Autocorrelation and acceptance of the pivot algorithm

1. The move and the result

A walk of N ≥ 2 steps on the simple cubic lattice has sites numbered 0 to N, with site 0 at the origin. The bond aᵢ leads from site i − 1 to site i and is one of the six unit vectors along the axes. The end-to-end vector is R = Σᵢ aᵢ. In the ideal ensemble all 6^N walks have equal weight. In the self-avoiding ensemble the weight is shared equally among the walks that visit no lattice point twice. Angle brackets denote equilibrium averages, and E denotes an average over the random choices of the algorithm.

A pivot move picks a site k uniformly from 0, …, N − 1 and, independently, a matrix g from the point group of the cube, the 48 signed permutation matrices. It proposes to replace aᵢ by g aᵢ for every i > k. For the ideal walk every proposal is accepted. For the self-avoiding walk a proposal is accepted if the new walk is self-avoiding; otherwise the old walk is counted again. The time t counts attempted moves. We draw g and g⁻¹ with equal probability. Since the move (k, g⁻¹) undoes the move (k, g), detailed balance then holds in both ensembles. We also take the mean of g to be a multiple of the identity I:

E[g] = (1 − c) I,  0 < c < 2.  (1)

The group contains −g together with g, so its elements sum to zero. A uniform choice among all 48 therefore has c = 1. A uniform choice among the 47 elements other than I has mean −I/47 and c = 48/47.

For a chain started in equilibrium, let ρ(t) be the covariance of R² at times 0 and t, divided by the variance of R². The integrated and exponential autocorrelation times of R² are

τ_int = 1/2 + ρ(1) + ρ(2) + …,  τ_exp = limit of −t/ln|ρ(t)| as t → ∞.  (2)

With this convention the variance of the mean of R² over M successive moves approaches 2τ_int Var(R²)/M for large M.

Write H(n) = 1 + 1/2 + … + 1/n, with H(0) = 0, and let C be Euler's constant, the limit of H(n) − ln n. For the ideal walk we shall derive

E[aᵢ(t)·aⱼ(t)] = (1 − c|i − j|/N)^t aᵢ(0)·aⱼ(0),  (3)

τ_int = 2N[H(N) − 1]/[c(N − 1)] − 1/2,  (4)

τ_exp = −1/ln(1 − c/N).  (5)

For large N these give τ_int = (2/c)(ln N + C − 1) − 1/2 up to terms that vanish, and τ_exp ≃ N/c. The sign ≃ means that the ratio of the two sides tends to 1.

For the self-avoiding walk we seek the fraction of proposals accepted. The pivot divides the walk into two parts of k and N − k steps, called halves whatever their lengths. The independent-halves estimate rests on the premise that the proposed halves may be treated as independent, uniformly drawn self-avoiding walks. Let f₀(k) be the probability that two such halves share no point besides the pivot, and let F₀ be its mean over k. Let Z(n) be the number of n-step self-avoiding walks from the origin, with Z(0) = 1. We take as a premise the counting law

Z(n) ≃ A μⁿ n^(γ−1),  1 < γ < 2,  (6)

with positive constants A and μ. The result is

F₀ ≃ [B(2 − γ, 2 − γ)/A] N^(−p),  p = γ − 1,  (7)

where B is Euler's beta function.

The table evaluates (4) and (5) for c = 1, and the right side of (7) for the assumed model values γ = 1.16 and A = 1.2, for which p = 0.16. Its last column belongs to this assumed counting law.

N | τ_int (ideal) | τ_exp (ideal) | F₀ (self-avoiding)
100 | 7.96 | 99.5 | 0.555
1000 | 12.48 | 999.5 | 0.384
10000 | 17.08 | 9999.5 | 0.266
100000 | 21.68 | 99999.5 | 0.184
1000000 | 26.29 | 999999.5 | 0.127

At large N, a tenfold increase in length adds 4.61 moves to τ_int, multiplies τ_exp by ten, and multiplies F₀ by 0.692.

2. First derivation: eigenfunctions and counting

The ideal walk

For a function φ of the walk, let Tφ be the mean of φ after one move, regarded as a function of the walk before the move. The operator T is linear, and the mean after t moves is T^t φ. We expand R² in eigenfunctions of T.

Take Xᵢⱼ = aᵢ·aⱼ with i < j, and put m = j − i. If k < i, both bonds are multiplied by the same orthogonal matrix and their product is unchanged. If k ≥ j, neither bond moves. For the remaining m sites, i ≤ k < j, the product becomes aᵢ·g aⱼ, whose mean is (1 − c)Xᵢⱼ by (1). Hence

TXᵢⱼ = (1 − m/N)Xᵢⱼ + (m/N)(1 − c)Xᵢⱼ = λₘXᵢⱼ,  λₘ = 1 − cm/N.  (8)

Applying T repeatedly gives (3).

These eigenfunctions are orthogonal. In the ideal ensemble the bonds are independent, each has zero mean, and the mean product of two Cartesian components of one bond is 1/3 for equal components and 0 for different ones. If two pairs of indices differ, some bond occurs just once in the product of their X's, and the average vanishes. For equal pairs, ⟨Xᵢⱼ²⟩ = 3 × (1/3)² = 1/3.

Squaring the sum of the bonds gives the expansion

R² − N = 2 Σ Xᵢⱼ,

where the sum runs over the pairs i < j. Thus ⟨R²⟩ = N. There are N − m pairs at separation m, so the autocovariance is

⟨(R² − N) T^t (R² − N)⟩ = (4/3) Σₘ (N − m) λₘ^t,

with m running from 1 to N − 1 here and below. At t = 0 this equals (2/3)N(N − 1). Division by that variance yields

ρ(t) = Σₘ wₘ λₘ^t,  wₘ = 2(N − m)/[N(N − 1)].  (9)

The weights wₘ are positive and sum to 1. The eigenvalues decrease with m, the first is less than 1, and the first and last add up to 2 − c > 0. It follows that |λₘ| < λ₁ for every m ≥ 2. The term m = 1 therefore dominates (9) as t → ∞, so τ_exp = −1/ln λ₁, which is (5).

To obtain τ_int, sum the geometric series in (9) from t = 0, using 1 − λₘ = cm/N:

τ_int + 1/2 = Σₘ wₘ/(1 − λₘ) = {2/[c(N − 1)]} Σₘ (N − m)/m.  (10)

The last sum is N H(N − 1) − (N − 1) = N[H(N) − 1], and (4) follows.

Equation (10) shows why the two times scale differently. The products of neighbouring bonds relax in about N/c moves, but together they carry the weight w₁ = 2/N, so they contribute 2/c to the sum. A separation m ≪ N contributes about 2/(cm). Adding these contributions produces the logarithm.

The self-avoiding walk

Place the pivot at the origin and read both halves outward from it. There are Z(k)Z(N − k) pairs of self-avoiding halves, equally likely under the independent-halves premise. A pair whose members share no point besides the pivot joins into an N-step self-avoiding walk. Conversely, every such walk, split at site k, gives one such pair. The successful pairs therefore number Z(N), and

f₀(k) = Z(N)/[Z(k)Z(N − k)].  (11)

A fixed g permutes the possible second halves among themselves, so this probability is the same for every g.

Put k = xN with 0 < x < 1 and insert (6). The factors μ^N cancel, one factor A remains in the denominator, and

f₀(k) ≃ A⁻¹ [N x(1 − x)]^(1−γ).  (12)

To average over k we need control of the ends of the range. By (6), the ratio of Z(n) to μⁿ n^(γ−1) lies between two positive constants for all n ≥ 1. Hence N^(γ−1) f₀(k) is bounded for k ≥ 1 by a constant times [x(1 − x)]^(1−γ), which is integrable because γ < 2. The site k = 0 contributes 1/N to F₀, and this vanishes relative to N^(1−γ) for the same reason. By dominated convergence the mean over k becomes an integral:

F₀ ≃ A⁻¹ N^(1−γ) ∫₀¹ [x(1 − x)]^(1−γ) dx.

The integral is B(2 − γ, 2 − γ), which proves (7).

3. Second derivation: cutting and growing

The ideal walk

This route follows individual histories of the chain. It uses a particular distribution of g, with 0 < c ≤ 1. With probability c the matrix is drawn uniformly from all 48 elements, and we call the move a cut at site k. Otherwise g = I. This rule satisfies (1).

At time t each bond has the form aᵢ(t) = Gᵢ aᵢ(0), where Gᵢ is the product of the matrices that have acted on it. Put G₀ = I and define the relative transformation across site k by

Dₖ = Gₖ⁻¹Gₖ₊₁.

Initially every Dₖ is I. A move at site k multiplies all Gᵢ with i > k by g from the left. At a site before k neither factor of D changes, and at a site beyond k the matrix g cancels between the factors. At k itself, D becomes Gₖ⁻¹ g Gₖ₊₁. If g is uniform on the group, so is this product, whatever happened earlier. Thus, given which sites have been cut, the D's at those sites are independent and uniform, the others equal I, and all are independent of the initial walk.

For i < j we have

aᵢ(t)·aⱼ(t) = aᵢ(0)·(Dᵢ Dᵢ₊₁ … Dⱼ₋₁) aⱼ(0).

If none of the j − i intervening sites has been cut, the product of the bonds retains its initial value. If any has been cut, the matrix in parentheses is uniform on the group and the product has mean zero. Each move cuts one of these sites with probability c(j − i)/N, independently of other moves. The probability that all escape for t moves is [1 − c(j − i)/N]^t, which proves (3).

The cuts at the inner sites 1, …, N − 1 divide the walk into rigid blocks. Let block s contain ℓₛ bonds and have the end-to-end vector rₛ at time 0. Averaging R²(t) over the D's removes the cross terms between different blocks and leaves Σₛ rₛ². The initial value R²(0) is this same sum plus the cross terms. Reversing all bonds of one block preserves the weight of the walk and every rₛ², but changes the sign of the cross terms that involve the block. These terms are therefore uncorrelated with Σₛ rₛ². Since different blocks are independent, the covariance of R²(0) and R²(t) for given cuts is Σₛ Var(rₛ²).

The variance for one block follows by adding bonds one at a time. Adding a bond a to a block of ℓ bonds changes r² into r² + 1 + 2r·a. The last term has zero mean for each r, so it is uncorrelated with r², and its variance is 4⟨r²⟩/3 = 4ℓ/3. Summing these increments from length zero gives Var(r²) = (2/3)ℓ(ℓ − 1). The mean of R² is N for every set of cuts, so the conditional covariances may be averaged directly:

ρ(t) = E[Σₛ ℓₛ(ℓₛ − 1)]/[N(N − 1)].  (13)

The autocorrelation is thus the probability that two distinct bonds, picked at random, still belong to the same block.

Let S(ℓ) be the expected sum, over all times from its formation onward, of the contributions to Σₛ ℓₛ(ℓₛ − 1) made by a block of length ℓ and its later fragments. A single bond contributes nothing, so S(1) = 0. A block with ℓ ≥ 2 has ℓ − 1 inner sites and is cut with probability c(ℓ − 1)/N per move. Its mean lifetime is N/[c(ℓ − 1)], during which it contributes ℓ(ℓ − 1) per time step, or Nℓ/c in all. It then splits at a uniformly chosen inner site, so each fragment has a length uniform on 1, …, ℓ − 1. Therefore

S(ℓ) = Nℓ/c + [2/(ℓ − 1)] [S(1) + … + S(ℓ − 1)].  (14)

Multiply by ℓ − 1 and subtract the corresponding equation for length ℓ − 1. The result is (ℓ − 1)S(ℓ) = ℓS(ℓ − 1) + (2N/c)(ℓ − 1), or

S(ℓ)/ℓ = S(ℓ − 1)/(ℓ − 1) + 2N/(cℓ).

Summing from length 2 gives S(ℓ) = (2N/c) ℓ [H(ℓ) − 1]. At t = 0 the walk is a single block of length N, so (2) and (13) give τ_int + 1/2 = S(N)/[N(N − 1)]. This is (4).

For the long-time decay, note that Σₛ (ℓₛ − 1) is the number of uncut inner sites, whose mean is (N − 1)(1 − c/N)^t. Every block satisfies 2(ℓ − 1) ≤ ℓ(ℓ − 1) ≤ N(ℓ − 1). Inserting both inequalities in (13) gives

(2/N)(1 − c/N)^t ≤ ρ(t) ≤ (1 − c/N)^t.  (15)

The two bounds decay at the same rate, which proves (5).

The autocorrelation falls far below its upper bound within the first few moves, but closes in on the lower bound, the term m = 1 of (9), only beyond τ_exp. The figure shows ρ(t) from (9) between the two bounds (15) for N = 100 and c = 1, on logarithmic axes. Little correlation is left for the final exponential decay, which is why τ_int = 7.96 is so much shorter than τ_exp = 99.5.

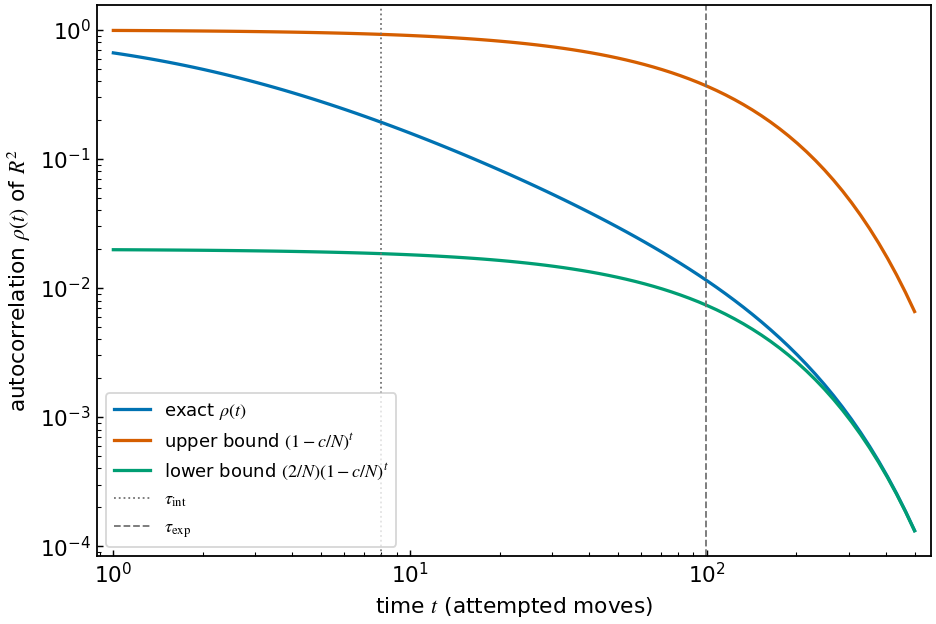

The self-avoiding walk

Here we grow the second half step by step and follow the probability that it avoids the first. Let b(n) be the mean number of unoccupied neighbours of the end point of a uniformly drawn n-step self-avoiding walk, so that b(0) = 6. The premise of this route is that, for n ≥ 1,

ln b(n) = ln μ + (γ − 1)/n + εₙ,  (16)

where 1 < γ < 2 and the series Σₙ εₙ converges.

Let P(k, n) be the probability that independent halves of k and n steps avoid each other, with P(k, 0) = 1. Each self-avoiding walk of n + 1 steps arises once as an n-step walk followed by a step to an unoccupied neighbour. An average over (n + 1)-step walks is therefore found by summing over these continuations, averaging over the n-step walks, and dividing by b(n).

The lengthened half avoids the first half if two conditions hold: the n-step half already avoids it, and the new point is unoccupied by the joined walk. The first condition has probability P(k, n). Given that condition, the joined walk is uniform among self-avoiding walks of k + n steps, and it offers b(k + n) continuations on average. Hence

P(k, n + 1) = P(k, n) b(k + n)/b(n).  (17)

Take logarithms and add the increments from 0 to n − 1. For k, n ≥ 1, the terms ln μ cancel except for the one paired with b(0), and (16) gives

ln P(k, n) = (γ − 1)[H(k + n − 1) − H(k − 1) − H(n − 1)] − ln(6/μ) + (εₖ + … + εₖ₊ₙ₋₁) − (ε₁ + … + εₙ₋₁).

Let k and n both grow. The first sum of ε's tends to zero by the Cauchy criterion, and the second tends to the whole series. Replacing each harmonic number by its logarithm plus C leaves

ln P(k, n) = −(γ − 1) ln[kn/(k + n)] − ln A + δ,  (18)

where the constant A is here defined by

ln A = ln(6/μ) + (γ − 1)C + Σₙ εₙ.  (19)

The remainder δ tends to zero in this limit. It is also bounded for all k, n ≥ 1, because both H(n − 1) − ln n and the partial sums of the ε's are bounded.

Now f₀(k) = P(k, N − k), and with k = xN the argument of the logarithm in (18) is N x(1 − x). The bounded remainder and the condition γ < 2 permit passage from the mean over k to an integral over x, while the single term k = 0 drops out relative to N^(1−γ). Thus A N^(γ−1) F₀ tends to ∫₀¹ [x(1 − x)]^(1−γ) dx = B(2 − γ, 2 − γ), which is (7).

4. What each route assumes

The ideal walk

Both routes assume a uniform choice of pivot, moves drawn independently of one another, and acceptance of every proposal. To pass from bond products to R², both use an equilibrium start with independent bonds. Equations (3) to (5) are accordingly statements about the ideal ensemble.

Of the distribution of g, the first route needs only the mean (1), since each move permutes the 6^N walks and so preserves the ideal ensemble. This route covers the range 0 < c < 2, including the choice c = 48/47 that omits the identity. It does not need the chain to connect all walks. For example, choosing g = I or g = −I with equal probability gives c = 1 and obeys (3) to (5), although no bond ever leaves its axis.

The second route assumes that a cut draws g uniformly from the whole group, which restricts it to the mixture with 0 < c ≤ 1. This stronger premise has a stronger consequence. Once all N pivot sites have been cut, the D's are independent and uniform. So are the G's, which correspond to them one to one, and the walk is then an equilibrium sample independent of its starting point. The probability that some site remains uncut after t moves is at most N(1 − c/N)^t.

The growth law

For the self-avoiding walk, the first route assumes the counting law (6), and the second assumes the law (16) for the mean number of continuations. The two are connected by Z(n + 1) = b(n)Z(n), which gives

ln Z(n) = ln 6 + (n − 1) ln μ + (γ − 1)H(n − 1) + ε₁ + … + εₙ₋₁.

Convergence of the series of ε's is therefore equivalent to (6), and the constant in (19) is the amplitude in (6). In both routes γ is an input.

The independence of the halves

Both routes assume independent halves. In the actual chain the halves come from a walk that was self-avoiding before the move, and the effect of this condition can be calculated.

Fix k, and draw g uniformly from all 48 elements. For halves u and v, let χ(u, v) be 1 if they avoid each other and 0 otherwise. The fraction of orientations in which they fit together is

q(u, v) = (1/48) Σ χ(u, gv),

with the sum running over the group. Let ⟨…⟩₀ denote the average over independent halves. The equilibrium distribution is the independent one conditioned on χ = 1, so the true acceptance at site k is f(k) = ⟨χq⟩₀/⟨χ⟩₀.

Replacing v by gv changes neither the independent distribution nor q. We may therefore replace χ by its group average q in both numerator and denominator. This gives ⟨χ⟩₀ = ⟨q⟩₀ = f₀(k) and ⟨χq⟩₀ = ⟨q²⟩₀, so that

f(k) = f₀(k) + Var₀(q)/f₀(k) ≥ f₀(k),  (20)

where Var₀ is the variance over independent halves. Equilibrium weights each pair of shapes in proportion to q, and so favours the pairs that fit together in many orientations.

The inequality is strict as soon as q varies. Take N = 4 and k = 1, so that the first half is a single bond. Of the 150 three-step second halves, 24 form three sides of a square and occupy two neighbours of the pivot, giving q = 4/6. The others occupy one neighbour and have q = 5/6. Then f₀(1) = 0.8067, whereas (20) gives f(1) = 0.8113.

Averaging (20) over k shows that the true mean acceptance F is at least F₀. This F includes the identity, which is proposed with probability 1/48 and leaves the walk self-avoiding. The acceptance F′ among the other 47 matrices satisfies F = 1/48 + (47/48)F′, and hence

F′ = (48F − 1)/47 ≥ (48F₀ − 1)/47.  (21)

With the tabulated model values of F₀, the right side is 0.546 at N = 100 and 0.109 at N = 1000000. The bound is positive as long as F₀ > 1/48, a condition that fails as N → ∞ by (7). Thus p = γ − 1 is the exponent of the independent-halves estimate; that estimate bounds the true acceptance from below through (20) and (21), and leaves the asymptotic exponent of F′ undetermined.